# Auxiliary-function treatment of the exchange singularity

In a crystal, the Hartree–Fock exchange energy of an orbital is a Brillouin-zone integral whose integrand diverges as $1/q^2$ for an occupied orbital. The integral is finite, but a k-point mesh samples the divergent point. We derive a finite replacement for that term, relate it to the Madelung constant, and evaluate it for a model of bcc lithium.

## 1. Premises and conventions

**Units and spin.** We use Hartree atomic units, with lengths in bohr and energies in hartree ($E_\mathrm h$). The state is a spin-restricted determinant with occupations $\theta_{n\mathbf k}=0$ or $1$ per spin, where $n$ labels the band.

**Lattice and mesh.** The three-dimensional crystal has lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ and primitive cell volume $\Omega$. The uniform mesh has $N_k=N^3$ points, and their differences $\mathbf q$ form a mesh that contains $\mathbf q=0$. The vectors $\mathbf K=\mathbf q+\mathbf G$ then make up the reciprocal lattice of a supercell with lattice vectors $\mathbf L=N\mathbf R$ and volume $V=N_k\Omega$.

**Orbitals.** The orbitals are built from local functions $\varphi_\mu$:

$$\psi_{n\mathbf k}(\mathbf r)=\sum_\mu C_{\mu n}(\mathbf k)\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\varphi_\mu(\mathbf r-\mathbf R).$$

At each $\mathbf k$ they are orthonormal over one cell, so $C^\dagger SC=1$, where $S$ is the overlap matrix of the Bloch sums. We hold the orbitals fixed when the mesh is refined.

**Regularity.** The weight $A(\mathbf p)$ defined in Section 2 is taken to be twice continuously differentiable near every $\mathbf G$, including zero, and piecewise continuous elsewhere. It decays fast enough for the sums over $\mathbf G$ to converge uniformly. For a metal we take $\mathbf k$ off the Fermi surface, so that no occupation jumps at $\mathbf q=0$.

## 2. The singular term

Exchange between two orbitals is the Coulomb self-interaction of their product. By Bloch's theorem, this product has the Fourier series

$$\psi^*_{m,\mathbf k+\mathbf q}\psi_{n\mathbf k}=\frac1\Omega\sum_{\mathbf G}\rho_{mn}(\mathbf q+\mathbf G)\,e^{-i(\mathbf q+\mathbf G)\cdot\mathbf r},$$

$$\rho_{mn}(\mathbf p)=\int_\Omega\psi^*_{m,\mathbf k+\mathbf p}\,e^{i\mathbf p\cdot\mathbf r}\,\psi_{n\mathbf k}\,d^3r .$$

The Coulomb kernel multiplies each Fourier component by $4\pi/p^2$. Normalising the four orbitals over the supercell gives a factor $1/N_k^2$, the two series give $1/\Omega^2$, and integration over the supercell gives $V$. The product of these factors is $1/V$.

Summing over the occupied partners of the same spin, the exchange contribution to the level $n\mathbf k$ is formally $-V^{-1}\sum_{\mathbf q}W(\mathbf q)$, with

$$W(\mathbf q)=4\pi\sum_{\mathbf G}\frac{A(\mathbf q+\mathbf G)}{|\mathbf q+\mathbf G|^2},\qquad A(\mathbf p)=\sum_m\theta_{m,\mathbf k+\mathbf p}\,|\rho_{mn}(\mathbf p)|^2 .$$

Each mesh point represents a volume $(2\pi)^3/V$ of the Brillouin zone (BZ). The quantity to be computed for the infinite crystal is therefore $-X_{n\mathbf k}$, where

$$X_{n\mathbf k}=\int_{\rm BZ}\frac{d^3q}{(2\pi)^3}\,W(\mathbf q). \tag{1}$$

Orthonormality gives $\rho_{mn}(0)=\delta_{mn}$, so $A(0)=\theta$, where $\theta$ abbreviates $\theta_{n\mathbf k}$. For an occupied orbital, $W$ thus diverges as $4\pi/q^2$. The volume element $4\pi q^2dq$ keeps the integral (1) finite, whereas the mesh term with $\mathbf q=\mathbf G=0$ is infinite.

The $\rho_{mn}$ are the projections of the normalised function $e^{i\mathbf p\cdot\mathbf r}\psi_{n\mathbf k}$ on orthonormal orbitals, so Bessel's inequality gives $0\le A\le1$. Hence $\mathbf p=0$ is a maximum of $A$ for an occupied orbital and a minimum for an empty one. In both cases the gradient vanishes, and

$$A(\mathbf p)=\theta+O(p^2). \tag{2}$$

## 3. Subtracting and adding an auxiliary function

Choose a function $f(\mathbf q)$ that is periodic in the reciprocal lattice, is continuous away from the points $\mathbf G$, and tends to $1/q^2$ with a finite remainder

$$f_0=\lim_{\mathbf q\to0}\left[f(\mathbf q)-\frac1{q^2}\right].$$

With $D=W-4\pi\theta f$, Eq. (1) becomes

$$X_{n\mathbf k}=\int_{\rm BZ}\frac{d^3q}{(2\pi)^3}\,D(\mathbf q)+4\pi\theta\int_{\rm BZ}\frac{d^3q}{(2\pi)^3}\,f(\mathbf q). \tag{3}$$

Separating the term $\mathbf G=0$ in $W$ gives

$$\frac{D(\mathbf q)}{4\pi}=\frac{A(\mathbf q)-\theta}{q^2}+\sum_{\mathbf G\ne0}\frac{A(\mathbf q+\mathbf G)}{|\mathbf q+\mathbf G|^2}-\theta\left[f(\mathbf q)-\frac1{q^2}\right]. \tag{4}$$

The first term is bounded by Eq. (2), and the other two have finite limits at the origin. Thus $D$ is bounded and piecewise continuous, and its mesh sum converges to its integral as a Riemann sum.

The limit of the first term can depend on the direction of $\mathbf q$, and we assign it the value zero at the origin. Any other fixed value would change the mesh sum by an amount proportional to $1/N_k$. With this convention,

$$D(0)=4\pi\sum_{\mathbf G\ne0}\frac{A(\mathbf G)}{G^2}-4\pi\theta f_0 .$$

Now replace the first integral in Eq. (3) by $V^{-1}\sum_{\mathbf q}D(\mathbf q)$. The terms containing $A$ combine into a sum over all nonzero $\mathbf K$, and the terms containing $f$ share the factor $\theta$. The mesh estimate is

$$\tilde X_{n\mathbf k}=X^{0}_{n\mathbf k}+\theta_{n\mathbf k}\,\chi,\qquad X^{0}_{n\mathbf k}=\frac{4\pi}{V}\sum_{\mathbf K\ne0}\frac{A(\mathbf K)}{K^2}, \tag{5}$$

$$\boxed{\;\chi=4\pi\left[\int_{\rm BZ}\frac{d^3q}{(2\pi)^3}f(\mathbf q)-\frac1{N_k\Omega}\sum_{\mathbf q\ne0}f(\mathbf q)\right]-\frac{4\pi f_0}{N_k\Omega}\;} \tag{6}$$

Here $X^0$ is the mesh sum with the infinite term omitted. That term is replaced by $\chi$ for each occupied orbital and by zero for each empty one. The constant $\chi$ depends on the lattice, the mesh and $f$, and it contains no orbital information.

## 4. The Gaussian auxiliary function

For a parameter $a>0$ with the dimension of length squared, take

$$f(\mathbf q)=\sum_{\mathbf G}\frac{e^{-a|\mathbf q+\mathbf G|^2}}{|\mathbf q+\mathbf G|^2}.$$

The sum over $\mathbf G$ makes $f$ periodic. The translated zones fill reciprocal space, so the zone integral becomes an integral over all space:

$$4\pi\int_{\rm BZ}\frac{d^3q}{(2\pi)^3}f=\frac{4\pi}{(2\pi)^3}\int_0^\infty4\pi e^{-ap^2}dp=\frac1{\sqrt{\pi a}} . \tag{7}$$

Since $(e^{-aq^2}-1)/q^2\to-a$, the remainder is

$$f_0=\sum_{\mathbf G\ne0}\frac{e^{-aG^2}}{G^2}-a .$$

In Eq. (6), the sum over $\mathbf q\ne0$ supplies every $\mathbf K$ that is not a reciprocal vector of the crystal, and $f_0$ supplies the nonzero $\mathbf G$. Together they give

$$\chi(a)=\frac1{\sqrt{\pi a}}+\frac{4\pi a}{V}-\frac{4\pi}{V}\sum_{\mathbf K\ne0}\frac{e^{-aK^2}}{K^2}. \tag{8}$$

## 5. Relation to the Madelung constant

Place a unit point charge at every supercell vector $\mathbf L$ and add a uniform neutralising background. Poisson's equation gives the potential with zero cell average, $\Phi$, from which we define the Madelung constant $v_M$ of the supercell:

$$\Phi(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf K\ne0}\frac{e^{i\mathbf K\cdot\mathbf r}}{K^2},\qquad v_M=\lim_{r\to0}\left[\frac1r-\Phi(\mathbf r)\right].$$

With this sign, $-v_M$ is the potential that the images and the background produce at one charge.

Write $1/K^2=\int_0^\infty e^{-tK^2}dt$ and split the integral at $t=a$. The part $t>a$ gives $e^{-aK^2}/K^2$. For $t<a$, use the Poisson summation formula with the term $\mathbf K=0$ subtracted:

$$\frac1V\sum_{\mathbf K\ne0}e^{-tK^2+i\mathbf K\cdot\mathbf r}=\frac1{(4\pi t)^{3/2}}\sum_{\mathbf L}e^{-|\mathbf r-\mathbf L|^2/4t}-\frac1V .$$

For a distance $s=|\mathbf r-\mathbf L|$, the substitution $u=s/(2\sqrt t)$ gives

$$4\pi\int_0^a\frac{e^{-s^2/4t}}{(4\pi t)^{3/2}}\,dt=\frac{2}{\sqrt\pi\,s}\int_{s/(2\sqrt a)}^\infty e^{-u^2}du=\frac1s\operatorname{erfc}\frac{s}{2\sqrt a}.$$

Adding the two parts yields the Ewald form

$$\Phi(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf K\ne0}\frac{e^{-aK^2+i\mathbf K\cdot\mathbf r}}{K^2}+\sum_{\mathbf L}\frac{\operatorname{erfc}\left(|\mathbf r-\mathbf L|/2\sqrt a\right)}{|\mathbf r-\mathbf L|}-\frac{4\pi a}{V}.$$

Subtracting the term $\mathbf L=0$ from $1/r$ leaves $\operatorname{erf}(r/2\sqrt a)/r$, which tends to $1/\sqrt{\pi a}$ as $r\to0$. The limit defining $v_M$ therefore contains the three terms of Eq. (8), minus the sum over the remaining $\mathbf L$:

$$\boxed{\;\chi(a)=v_M+T(a),\qquad T(a)=\sum_{\mathbf L\ne0}\frac{\operatorname{erfc}\left(L/2\sqrt a\right)}{L}\;} \tag{9}$$

Because $\operatorname{erfc}x\le e^{-x^2}$ for $x\ge0$, the tail $T$ vanishes as $a\to0$ at fixed mesh, or as $N\to\infty$ at fixed $a$. In either limit the auxiliary function reproduces the Madelung constant. If the remainder $f_0$ is left out of Eq. (6), the result differs from $v_M$ by the further term $4\pi f_0/V$.

The potential $\Phi$ scales as an inverse length, so $v_M\propto1/N=N_k^{-1/3}$. Omitting the singular term without replacement thus drops a contribution of order $N_k^{-1/3}$ from every occupied level.

## 6. Energy and Fock matrix

The exchange energy per cell is $E_x=-N_k^{-1}\sum_{n\mathbf k}\theta_{n\mathbf k}\tilde X_{n\mathbf k}$, where the factor 2 for spin cancels the factor 1/2 for counting pairs. Since $\theta^2=\theta$, Eq. (5) gives the correction

$$\Delta E_x=-\tfrac12N_e\,\chi,\qquad N_e=\frac2{N_k}\sum_{n\mathbf k}\theta_{n\mathbf k},$$

where $N_e$ is the number of electrons per cell.

In the local basis, let $C_n$ be a column of $C$ and let $P=\sum_n\theta_{n\mathbf k}C_nC_n^\dagger$ be the density matrix per spin. Orthonormality gives $SPS\,C_n=\theta_{n\mathbf k}SC_n$. If the uncorrected Fock matrix satisfies $FC_n=\varepsilon_nSC_n$, then

$$(F-\chi SPS)\,C_n=(\varepsilon_n-\theta_{n\mathbf k}\chi)\,SC_n .$$

Adding $-\chi SPS$ at each $\mathbf k$ therefore produces the level shifts of Eq. (5) and leaves the orbitals unchanged.

## 7. Illustration: the 1s band of a bcc lithium model

Take a bcc lattice with an assumed cube edge $d$ of 3.5 Å, or 6.614 bohr, so that $\Omega=d^3/2$. The supercell vectors are the corners and centres of cubes of edge $Nd$. The reciprocal vectors are $\mathbf K=(2\pi/Nd)(h,k,l)$, with integers of even sum. Equations (8) and (9) give $v_M=\alpha_M/(Nd)$, with $\alpha_M$ = 3.63923.

**The correction.** For $N=2$ and an assumed parameter $a$ of 4 bohr², the terms of Eqs. (6) and (9) are:

| Term | Value ($E_\mathrm h$) |
|---|---|
| Integral, $1/\sqrt{\pi a}$ | 0.282095 |
| Mesh sum, $-(4\pi/V)\sum_{\mathbf q\ne0}f$ | -0.050323 |
| Remainder, $-4\pi f_0/V$ | 0.043379 |
| Total, $\chi$ | 0.275151 |
| Madelung constant, $v_M$ | 0.275114 |

The last two rows differ by the tail $T(a)$, which is 3.7 × 10⁻⁵ $E_\mathrm h$.

**The band.** The model keeps the filled 1s band and leaves the 2s band out of the sum over $m$. Each atom carries one function $\varphi=(2\zeta/\pi)^{3/4}e^{-\zeta r^2}$, with an assumed exponent $\zeta$ of 2 bohr⁻². Products of functions on different atoms are set to zero. The energies below belong to this model.

Under these premises $\rho$ is the Fourier transform of $\varphi^2$, namely $e^{-p^2/8\zeta}$, so

$$A(\mathbf p)=e^{-bp^2},\qquad b=\frac1{4\zeta}.$$

The integral (1) then has the form of Eq. (7), and $X=1/\sqrt{\pi b}$, which is 43.4231 eV. The mesh sum $X^0$ is the sum in Eq. (8) with $b$ in place of $a$. Using Eq. (9) and choosing the limit $a\to0$ for the correction, so that $\chi=v_M$, we obtain

$$X^0=X-v_M+\frac{4\pi b}{V}-T(b),\qquad \tilde X=X+\frac{4\pi b}{V}-T(b).$$

The tail $T(b)$ is 3.1 × 10⁻³⁰ $E_\mathrm h$ at $N=1$ and decreases with $N$, so we drop it. The remaining error $4\pi b/V$ comes from the first term of Eq. (4), whose limit in this model is $-b$ and to which we assigned zero.

| $N$ | $v_M$ (eV) | $X^0$ (eV) | $\tilde X$ (eV) | $X^0-X$ (eV) | $\tilde X-X$ (meV) |
|---|---|---|---|---|---|
| 1 | 14.9725 | 28.7461 | 43.7186 | −14.7 | 295 |
| 2 | 7.4862 | 35.9738 | 43.4600 | −7.45 | 36.9 |
| 4 | 3.7431 | 39.6846 | 43.4277 | −3.74 | 4.62 |
| 8 | 1.8716 | 41.5521 | 43.4237 | −1.87 | 0.577 |

Doubling $N$ halves the Madelung term and divides the error of the corrected sum by eight. For this band, the corrected result from a single k-point is closer to the infinite-crystal value than the uncorrected result on the $8\times8\times8$ mesh.

Replacing the singular term by $\chi=v_M$ changes the power law of convergence, as the logarithmic plot of both errors shows for $d$ = 3.5 Å and $\zeta$ = 2 bohr⁻², with $N$ treated as continuous. The uncorrected error $|X^0-X|$ falls essentially as $1/N$, while the corrected error $4\pi b/V$ falls as $1/N^3$. The horizontal line marks the corrected error at a single k-point, 0.295 eV, which the uncorrected sum reaches only at $N\approx$ 51.

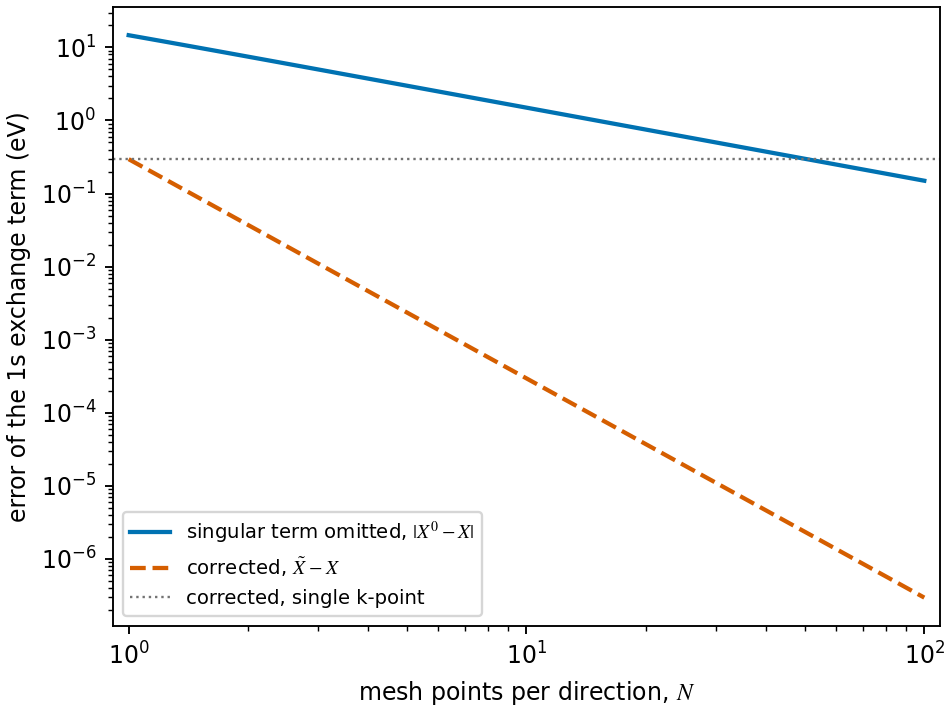

